## Appendix: Rydberg and Hartree coefficients of the Gell-Mann–Brueckner logarithm

### Premises

The electron gas is uniform, unpolarized and nonrelativistic, at zero temperature in a neutralizing background. We set $\hbar=1$, write the interaction as $v=4\pi e^2/q^2$, and measure lengths in Bohr radii. Hartree units have $m=e^2=1$ and Rydberg units have $m=1/2$, $e^2=2$, so that $me^4=1\ \mathrm{Ha}=2\ \mathrm{Ry}$. At density $n=3/(4\pi r_s^3)$ the Fermi and screening wave numbers are

$$k_F=\frac{1}{\alpha r_s},\qquad k_{TF}^2=\frac{4me^2k_F}{\pi},\qquad \alpha=\left(\frac{4}{9\pi}\right)^{1/3}.$$

A neutral atom is modelled by integrating the high-density correlation energy per electron, $\varepsilon_c=K\ln r_s+\text{const}$, over the Thomas–Fermi density $n(r)=Z^2\nu(y)$, where $y=Z^{1/3}r$ and $\int\nu\,d^3y=1$. At fixed $y$, $r_s\propto Z^{-2/3}$. Since $\nu$ varies as $y^{-3/2}$ at small $y$ and as $y^{-6}$ at large $y$, $\int\nu\ln\nu\,d^3y$ converges, and

$$E_c=\int n\,\varepsilon_c\,d^3r=-\tfrac23K\,Z\ln Z+O(Z).\tag{1}$$

### A wrong attempt

**The following argument is wrong, and so is its answer, Eq. (4).**

In Rydberg units the direct second-order energy per electron behaves at small momentum transfer as $-[4(1-\ln2)/\pi^2]\int dq/q$. Screening cuts the integral off below at $k_{TF}$, and the small-$q$ form ends near $k_F$. Because $k_{TF}/k_F\propto r_s^{1/2}$,

$$\varepsilon_c=\frac{2(1-\ln2)}{\pi^2}\ln r_s+O(1)=0.0622\,\ln r_s+O(1).\tag{2}$$

The atom is set up in Hartree units. Adding Eq. (2) to the kinetic and exchange energies per electron gives

$$\varepsilon=\frac{3k_F^2}{10}-\frac{3k_F}{4\pi}+0.0622\,\ln r_s+O(1)\qquad\text{(wrong)}.\tag{3}$$

Reading off $K$ and using Eq. (1),

$$E_c\simeq-0.0415\,Z\ln Z\ \mathrm{Ha}\qquad\text{(wrong)}.\tag{4}$$

### The symptom

The kinetic energy $t=3k_F^2/(10m)$ and exchange energy $\varepsilon_x=-3e^2k_F/(4\pi)$ combine into a density-independent energy, $\varepsilon_x^2/t=15me^4/(8\pi^2)$. Hence

$$Q=\frac{Kt}{\varepsilon_x^2}=\frac{8\pi^2}{15}\,\frac{K}{me^4}$$

is a pure number, independent of the units. Equation (2), with $me^4=2$, gives $Q=8(1-\ln2)/15=0.164$. Equation (3), with $me^4=1$, gives $Q=0.327$. A dimensionless property of the gas has doubled under a change of units.

### The faulty line

The fault is in Eq. (3): its first two terms are in hartrees and its third is in rydbergs. The value of $r_s$ is the same in both systems, so the conversion falls on the coefficient, which has to be halved.

### The mended derivation

We keep $m$ and $e^2$ explicit. In the random-phase approximation (RPA) the ring diagrams sum to

$$\varepsilon_c^{\rm RPA}=\frac1n\int\frac{d^3q}{(2\pi)^3}\int_0^\infty\frac{d\omega}{2\pi}\,[\ln(1+x)-x],\qquad x=-v\chi_0(q,i\omega),$$

where $\chi_0$ is the Lindhard function. Define $z=q/(2k_F)$, $u=m\omega/(qk_F)$ and $\lambda=k_{TF}^2/(4k_F^2)=\alpha r_s/\pi$. Then $x=\lambda f/z^2$, with

$$f=\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(1+z)^2+u^2}{(1-z)^2+u^2}-\frac u2\left[\arctan\frac{1+z}{u}+\arctan\frac{1-z}{u}\right],$$

and

$$\varepsilon_c^{\rm RPA}=\frac{12\,me^4}{\pi^3\lambda^2}\int_0^\infty du\int_0^\infty dz\,z^3\,[\ln(1+x)-x].\tag{5}$$

At small $z$, $f=R(u)+O(z^2)$, where

$$R=1-u\arctan\frac1u,\qquad\int_0^\infty R^2\,du=\frac{\pi}{3}(1-\ln2).$$

The second-order term $-x^2/2$ therefore gives $-2A\,me^4\int dz/z$, with $A=(1-\ln2)/\pi^2$. For $me^4=2$ this is the divergent integral from which the attempt started.

The full logarithm removes the divergence at $z^2\sim\lambda$, that is, at $q\sim k_{TF}$. Replacing $f$ by $R$ on $0<z<1$ and writing $a=\lambda R$,

$$\int_0^1z^3\left[\ln\left(1+\frac a{z^2}\right)-\frac a{z^2}\right]dz=\frac14\left[\ln(1+a)-a-a^2\ln\left(1+\frac1a\right)\right]=\frac{a^2}{4}\left(\ln a-\frac12\right)+O(a^3).$$

The rest of Eq. (5) converges at second order, because $f^2-R^2=O(z^2)$, and tends to a constant. Thus, as $r_s\to0$,

$$\varepsilon_c^{\rm RPA}=me^4\,[A\ln r_s+C_{\rm RPA}+o(1)],\tag{6}$$

$$C_{\rm RPA}=A\left(\ln\frac\alpha\pi-\frac12\right)+\frac3{\pi^3}\int_0^\infty R^2\ln R\,du-\frac6{\pi^3}\int_0^\infty\frac{dz}{z}\int_0^\infty du\,[f^2-\theta(1-z)R^2],$$

where $\theta$ is the unit step. Quadrature gives $C_{\rm RPA}=-0.071$. By the Onsager–Mittag–Stephen result, second-order exchange adds the constant $me^4[\tfrac16\ln2-3\zeta(3)/(4\pi^2)]=0.024$ Ha. The sum is the Gell-Mann–Brueckner form,

$$\varepsilon_c\simeq(0.0311\,\ln r_s-0.047)\ \mathrm{Ha}=(0.0622\,\ln r_s-0.094)\ \mathrm{Ry}.$$

With $K=A\,me^4$, the ratio $Q$ equals 0.164 in both systems, and Eq. (1) becomes

$$E_c=-\frac{2(1-\ln2)}{3\pi^2}\,me^4\,Z\ln Z+O(Z)=-0.0207\,Z\ln Z\ \mathrm{Ha}+O(Z).\tag{7}$$

### Size of the error for mercury

For $Z=80$ the model's leading term, without the $O(Z)$ remainder, takes these values:

| $Z\ln Z$ term | Ha | eV |
|---|---|---|
| Wrong, Eq. (4) | -14.53 | -395 |
| Mended, Eq. (7) | -7.27 | -198 |
| Wrong minus mended | -7.27 | -198 |

The slip doubles the leading term, lowering it by 2.47 eV per electron. A shift $\delta$ of the constant in $\varepsilon_c$ changes $E_c$ by $Z\delta$, whereas the error per electron grows as $\ln Z$. No choice of that constant can therefore compensate for the wrong coefficient as $Z\to\infty$.

What happens if the constant is tuned to cancel the error for mercury? The plot shows the leading term per electron, without the $O(Z)$ remainder, against $Z$ on a logarithmic axis for Eq. (7), for Eq. (4), and for Eq. (4) raised by $\delta=2.47$ eV per electron. The shifted line meets the mended one at $Z=80$ but remains twice as steep, so the two separate by 1.30 eV per electron for each decade in $Z$.

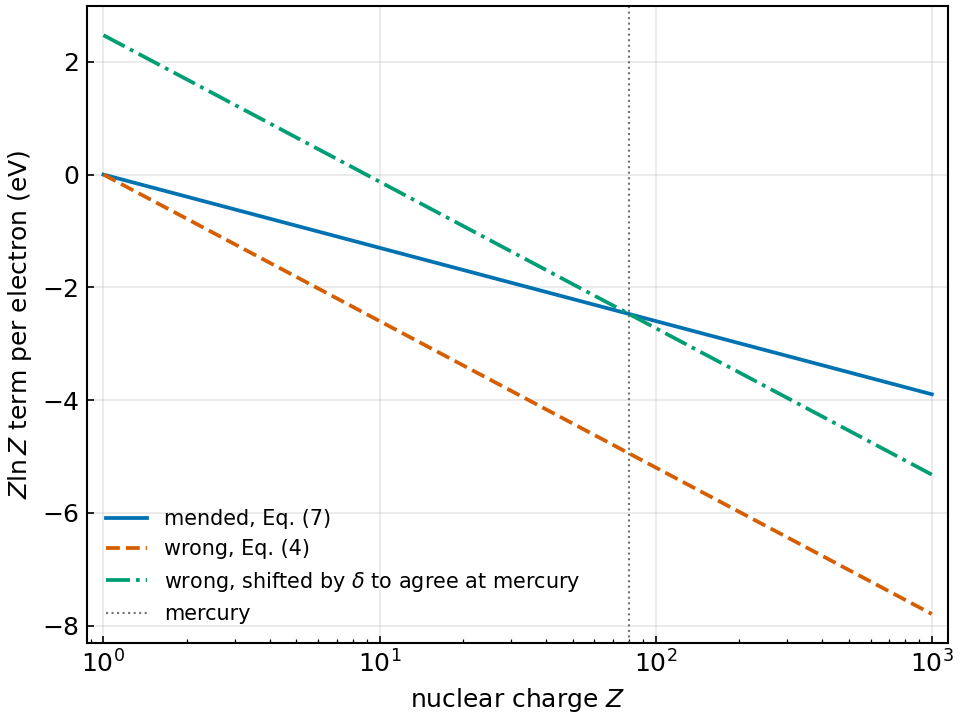

